\section{Grating-lobe-free pitch of a steered line array}

A line array of equal transducers, driven with a uniform delay from each element to the next, sends its main lobe into a chosen direction. If the elements are too far apart, the same delays bring all contributions into phase in a second direction as well. Let $d$ be the pitch, $\lambda$ the wavelength in the fluid, and $\theta_m$ the largest steering angle from broadside. The result derived here is that no such second maximum lies in a real direction, for any steering angle up to $\theta_m$ on either side, if and only if
\begin{equation}
d<\frac{\lambda}{1+\sin\theta_m}.
\label{eq:result}
\end{equation}

\subsection{Premises and conventions}

\textbf{Geometry.} There are $N\ge 2$ identical elements in the plane $z=0$, with centres on the $x$ axis at
\begin{equation}
x_n=nd,\qquad n=0,1,\dots,N-1 .
\end{equation}
The rest of this plane is an infinite rigid baffle. The elements radiate into the half-space $z\ge 0$, which is filled with a homogeneous, lossless and nondispersive fluid of sound speed $c$.

\textbf{Time dependence.} The drive has a single frequency $f$, with $\omega=2\pi f$ and $k=\omega/c=2\pi/\lambda$. Complex amplitudes multiply $e^{-i\omega t}$, so an outgoing spherical wave is $e^{ikr}/r$.

\textbf{Excitation.} All elements move with the same prescribed amplitude and differ only by a time delay $\tau_n$.

\textbf{Far field.} The field is evaluated in the limit $r\to\infty$ with $N$, $d$ and $\lambda$ fixed.

\textbf{Directions.} A direction is a unit vector $\hat{\mathbf r}$, and its component along the array is $u=\hat{\mathbf r}\cdot\hat{\mathbf x}$. In the $xz$ plane $u=\sin\theta$, where $\theta$ is measured from broadside (the $z$ axis) and is positive towards $+x$. Since $\hat{\mathbf r}$ has unit length, each real direction has
\begin{equation}
-1\le u\le 1 .
\label{eq:real}
\end{equation}
Conversely, each $u$ in this interval belongs to a real direction, namely $\theta=\arcsin u$ in the $xz$ plane. The grazing directions $u=\pm1$ are counted as real.

\textbf{Steering range.} The main lobe is steered to $u_0=\sin\theta_0$ with $|\theta_0|\le\theta_m$ and $0\le\theta_m\le\pi/2$. With the abbreviation $s=\sin\theta_m$, this means $-s\le u_0\le s$.

\subsection{From path lengths to the array factor}

Let $r$ be the distance of the field point from the origin and $r_n$ its distance from element $n$. The law of cosines gives
\begin{equation}
r_n=\sqrt{r^2-2rx_nu+x_n^2}.
\end{equation}
Multiplying and dividing $r_n-r$ by $r_n+r$ yields
\begin{equation}
r_n-r=\frac{x_n^2-2rx_nu}{r_n+r}\;\longrightarrow\;-x_nu
\qquad (r\to\infty),
\label{eq:path}
\end{equation}
because $r_n/r\to1$ and $x_n^2/r\to0$.

In the far field a single element produces the pressure $G(\hat{\mathbf r}_n)\,e^{ikr_n}/r_n$, where $\hat{\mathbf r}_n$ points from that element to the field point and $G$ is the element pattern, taken to be continuous. Here one element moves while the rest of the plane $z=0$, including the other elements, is held rigidly at rest. Since the elements are identical, these boundary conditions differ from element to element only by a shift along $x$, and $G$ is the same function for all of them. If element $n$ has the complex drive factor $a_n$, superposition gives
\begin{equation}
p=\sum_{n=0}^{N-1}a_n\,G(\hat{\mathbf r}_n)\,\frac{e^{ikr_n}}{r_n}.
\end{equation}
As $r\to\infty$, $\hat{\mathbf r}_n\to\hat{\mathbf r}$ and $r/r_n\to1$. With \eqref{eq:path} for the phase,
\begin{equation}
\lim_{r\to\infty} r\,e^{-ikr}p
=G(\hat{\mathbf r})\sum_{n=0}^{N-1}a_n\,e^{-iknd\,u}.
\label{eq:product}
\end{equation}
The far field is thus the product of an element pattern and a sum that contains the positions and the drive.

A delay $\tau_n$ replaces $e^{-i\omega t}$ by $e^{-i\omega(t-\tau_n)}$, so $a_n=e^{i\omega\tau_n}$. The phase of term $n$ in \eqref{eq:product} is then $\omega\tau_n-kndu$. It vanishes for every $n$ at $u=u_0$ if
\begin{equation}
\tau_n=\frac{nd\,u_0}{c}.
\label{eq:delay}
\end{equation}
For $u_0>0$ the elements farther along $+x$ fire later. For $u_0<0$ the delays in \eqref{eq:delay} are negative; adding the common delay $(N-1)d|u_0|/c$ makes them all nonnegative and multiplies the sum by one phase factor, which leaves its magnitude unchanged.

Inserting \eqref{eq:delay} into the sum defines the array factor
\begin{equation}
A(u)=\sum_{n=0}^{N-1}e^{-in\psi},\qquad
\psi=kd\,(u-u_0)=\frac{2\pi d}{\lambda}\,(u-u_0).
\label{eq:AF}
\end{equation}

\subsection{Where all contributions are in phase}

Each term of \eqref{eq:AF} has magnitude one, so the triangle inequality gives
\begin{equation}
|A(u)|\le N .
\end{equation}
Equality requires all terms to have the same phase. The term $n=0$ equals $1$, hence the term $n=1$ must also equal $1$, that is, $e^{-i\psi}=1$. This requires
\begin{equation}
\psi=2\pi m,\qquad m=0,\pm1,\pm2,\dots
\label{eq:psim}
\end{equation}
Conversely, if \eqref{eq:psim} holds, then $e^{-in\psi}=1$ for every integer $n$ and $|A|=N$. The condition is therefore necessary and sufficient. Solving it for $u$ gives
\begin{equation}
u_m=u_0+m\,\frac{\lambda}{d}.
\label{eq:um}
\end{equation}
The value $m=0$ is the main lobe. The values $m\ne0$ are the grating-lobe maxima: there the array factor is as large as in the main lobe. The formula \eqref{eq:um} assigns a $u_m$ to every integer $m$, but a sound wave is radiated to infinity in that direction only if $u_m$ satisfies \eqref{eq:real}.

The shape of the lobes follows from the geometric sum. For $e^{-i\psi}\ne1$,
\begin{equation}
A=\frac{1-e^{-iN\psi}}{1-e^{-i\psi}},\qquad
|A|^2=\frac{\sin^2(N\psi/2)}{\sin^2(\psi/2)},
\label{eq:closed}
\end{equation}
where $|1-e^{-i\alpha}|^2=2-2\cos\alpha=4\sin^2(\alpha/2)$ was used in numerator and denominator. The zeros of $A$ lie at $\psi=2\pi j/N$ with $j$ an integer that is not a multiple of $N$. The zeros next to the maximum $\psi=2\pi m$ are $\psi=2\pi m\pm2\pi/N$. In terms of $u$, lobe $m$ occupies the interval
\begin{equation}
|u-u_m|<\frac{\lambda}{Nd}.
\label{eq:width}
\end{equation}

\subsection{The condition on the pitch}

Write $q=\lambda/d$ for the spacing of the maxima in $u$. The requirement is
\begin{equation}
|u_0+mq|>1\quad\text{for all } m\ne0 \text{ and all } u_0\in[-s,s].
\label{eq:req}
\end{equation}

\textbf{Sufficiency.} Suppose $q>1+s$. For $m\ne0$ the reverse triangle inequality, $|m|\ge1$ and $|u_0|\le s$ give
\begin{equation}
|u_0+mq|\ge|m|q-|u_0|\ge q-s>1 .
\label{eq:suff}
\end{equation}
No grating-lobe maximum lies in a real direction.

\textbf{Necessity.} Suppose instead $q\le1+s$. Steer to the edge of the range, $u_0=s$, and take $m=-1$. Then
\begin{equation}
u_{-1}=s-q\ge-1,\qquad u_{-1}=s-q<s\le1 ,
\end{equation}
so $u_{-1}$ satisfies \eqref{eq:real} and is a real direction. The requirement \eqref{eq:req} fails.

Together the two parts show that \eqref{eq:req} is equivalent to $\lambda/d>1+s$. Both sides are positive, so taking reciprocals gives
\begin{equation}
d<d_{\max}=\frac{\lambda}{1+\sin\theta_m},
\label{eq:dmax}
\end{equation}
which is \eqref{eq:result}.

The same condition can be read from the phase $\psi$. As $u$ runs from $-1$ to $1$, $\psi$ runs from $-kd(1+u_0)$ to $kd(1-u_0)$. This window has the fixed length $2kd$, and steering slides it along the $\psi$ axis. At $u_0=s$ its lower end is at $-kd(1+s)$, the farthest from zero that it reaches in the steering range. The window stays clear of the maximum at $-2\pi$ if $kd(1+s)<2\pi$, which is again \eqref{eq:dmax}. Steering to $u_0=-s$ gives the mirror-image condition at $+2\pi$.

\subsection{Limiting cases and the strict inequality}

Without steering, $\theta_m=0$ and \eqref{eq:dmax} becomes $d<\lambda$. For steering up to and including endfire, $\theta_m=\pi/2$ and
\begin{equation}
d<\frac{\lambda}{2}.
\end{equation}
The inequality is strict. With $d=\lambda/2$ and $u_0=1$, equation \eqref{eq:um} gives $u_{-1}=1-2=-1$: the array sends a second full maximum of the array factor into the opposite endfire direction. For $\theta_m<\pi/2$, on the other hand, $\lambda/(1+s)>\lambda/2$, so the pitch $d=\lambda/2$ satisfies \eqref{eq:dmax}.

\subsection{Keeping the whole lobe out}

Condition \eqref{eq:dmax} excludes the maximum of the grating lobe, but not its flank. If $d$ approaches $d_{\max}$ from below at $u_0=s$, the phase at the grazing direction $u=-1$ tends to $-2\pi$, and by continuity $|A(-1)|$ tends to $N$. A stronger requirement is that no part of a grating lobe, from zero to zero, lies in a real direction.

By \eqref{eq:width} any point $u$ of lobe $m\ne0$ satisfies $|u|>|u_m|-q/N$. With the middle part of \eqref{eq:suff},
\begin{equation}
|u|>q-s-\frac{q}{N}=q\left(1-\frac1N\right)-s .
\end{equation}
The right-hand side is at least $1$ if
\begin{equation}
d\le d_{\mathrm{lobe}}=\left(1-\frac1N\right)\frac{\lambda}{1+\sin\theta_m}.
\label{eq:strict}
\end{equation}
This bound cannot be relaxed. If $d>d_{\mathrm{lobe}}$, then at $u_0=s$ the upper edge of lobe $m=-1$, which is $s-q+q/N$, exceeds $-1$, while its lower edge $s-q-q/N$ is below $1$. The lobe then overlaps the interval of real directions. The two bounds differ by the factor $1-1/N$, which tends to one as $N$ grows.

\subsection{What the element pattern does to a grating lobe}

The pressure contains the factor $G$ as well as $A$. Its effect can be found for elements that fill the pitch. Let each element be a strip of width $d$ that moves with uniform normal velocity in a rigid plane baffle. By the Rayleigh integral, the strip is a continuous row of equal point sources, and in the $xz$ plane the phases of \eqref{eq:path} give
\begin{equation}
G(u)\propto\frac1d\int_{-d/2}^{d/2}e^{-ikxu}\,dx
=\frac{\sin(\pi du/\lambda)}{\pi du/\lambda}.
\label{eq:G}
\end{equation}
At $u_{-1}=u_0-\lambda/d$ the argument of the sine is $\pi du_0/\lambda-\pi$, so the sine has the same magnitude as at $u_0$. The denominators alone differ. For $0<u_0<\lambda/d$, and since $|A|=N$ at both places, the pressure amplitudes of grating lobe and main lobe have the ratio
\begin{equation}
\rho=\left|\frac{G(u_{-1})}{G(u_0)}\right|
=\frac{u_0}{|u_{-1}|}=\frac{u_0}{\lambda/d-u_0}.
\label{eq:rho}
\end{equation}
At $d=d_{\max}$ and $u_0=s>0$ the denominator is $1+s-s=1$, and $\rho=\sin\theta_m$. At this pitch and full steering, the grating-lobe maximum lies at grazing, $u_{-1}=-1$, and has $\sin\theta_m$ times the main-lobe amplitude. The element pattern lowers it for $\theta_m<\pi/2$ but does not remove it.

\subsection{Pulses}

A pulse is a superposition of frequencies. The delays \eqref{eq:delay} do not contain $f$, so each frequency component has its main lobe at the same $u_0$. For the component at $f$, condition \eqref{eq:dmax} reads $d<c/[f(1+\sin\theta_m)]$. The right-hand side falls as $f$ rises. If the spectrum ends at $f_{\mathrm{top}}$, all components satisfy the condition when
\begin{equation}
f_{\mathrm{top}}<\frac{c}{d\,(1+\sin\theta_m)}.
\label{eq:ftop}
\end{equation}

\subsection{Illustration: an array in oil facing a pipe wall}

A micromachined line array with $N=32$ elements works at 2~MHz in an oil-filled pipe. It lies parallel to the pipe axis, and its $xz$ plane contains that axis. The wall then cuts this plane in a line parallel to the array, so the angle from broadside is also the angle of incidence on the wall. The required steering range is $\theta_m=40^\circ$ on either side. The oil is a model liquid with an assumed sound speed of 1400~m/s; the lengths and angles below are results for this model.

The wavelength is $\lambda=c/f$, or 0.700~mm. Equation \eqref{eq:dmax} gives
\begin{equation}
d_{\max}=\frac{\lambda}{1+\sin\theta_m}=0.426\ \mathrm{mm},
\end{equation}
and \eqref{eq:strict} gives $d_{\mathrm{lobe}}=0.413$~mm. Steering to endfire would require a pitch below $\lambda/2$, or 0.350~mm.

Take first a pitch of 0.40~mm, which meets both bounds. At full steering the nearest grating-lobe maximum has $u_{-1}=\sin\theta_m-\lambda/d=-1.11$. This is below $-1$ and belongs to no real direction. The delay from one element to the next is $d\sin\theta_m/c$, or 184~ns. By \eqref{eq:ftop} a pulse keeps all its components free of grating-lobe maxima if its spectrum ends below 2.13~MHz.

Now take a pitch of 0.50~mm, which violates \eqref{eq:dmax}. At full steering $u_{-1}=-0.757$, a real direction at 49.2$^\circ$ from broadside on the side opposite to the main lobe. If the elements are strips that fill the pitch, \eqref{eq:rho} gives this lobe 0.849 times the pressure amplitude of the main lobe. The array then sends two beams to the wall, at angles of incidence of 40$^\circ$ and 49.2$^\circ$ on opposite sides of broadside. The pitch of 0.40~mm removes the second maximum over the whole steering range.

Both bounds on the pitch fall as the steering range widens. The curves show $d_{\max}$ and $d_{\mathrm{lobe}}$ against $\theta_m$ for $N=32$ elements at 2~MHz in the model oil with $c=1400$~m/s; the horizontal lines mark the two pitches of the example. At the required $\theta_m=40^\circ$ the pitch of 0.40~mm lies below both curves, and the pitch of 0.50~mm lies above both.

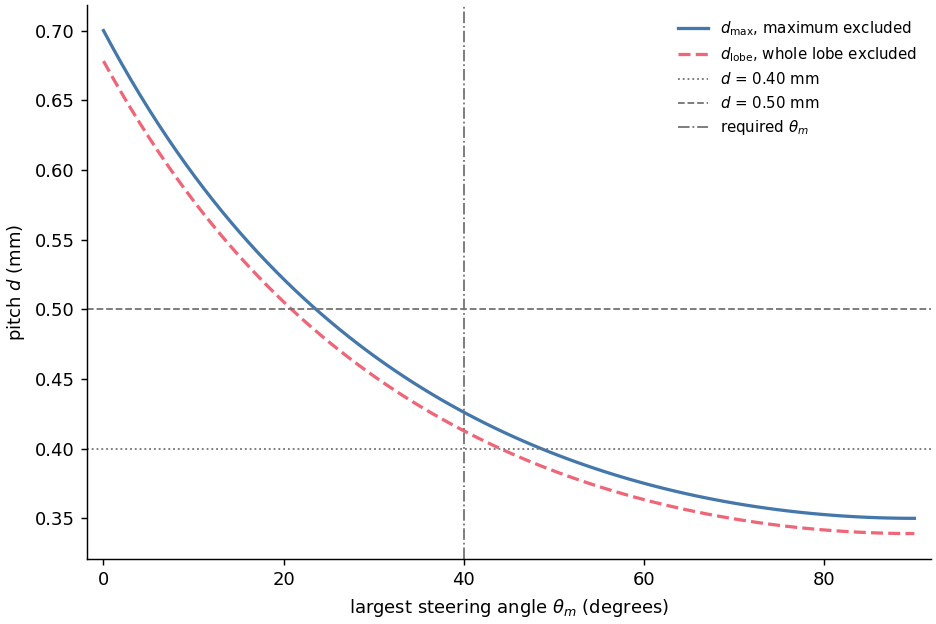

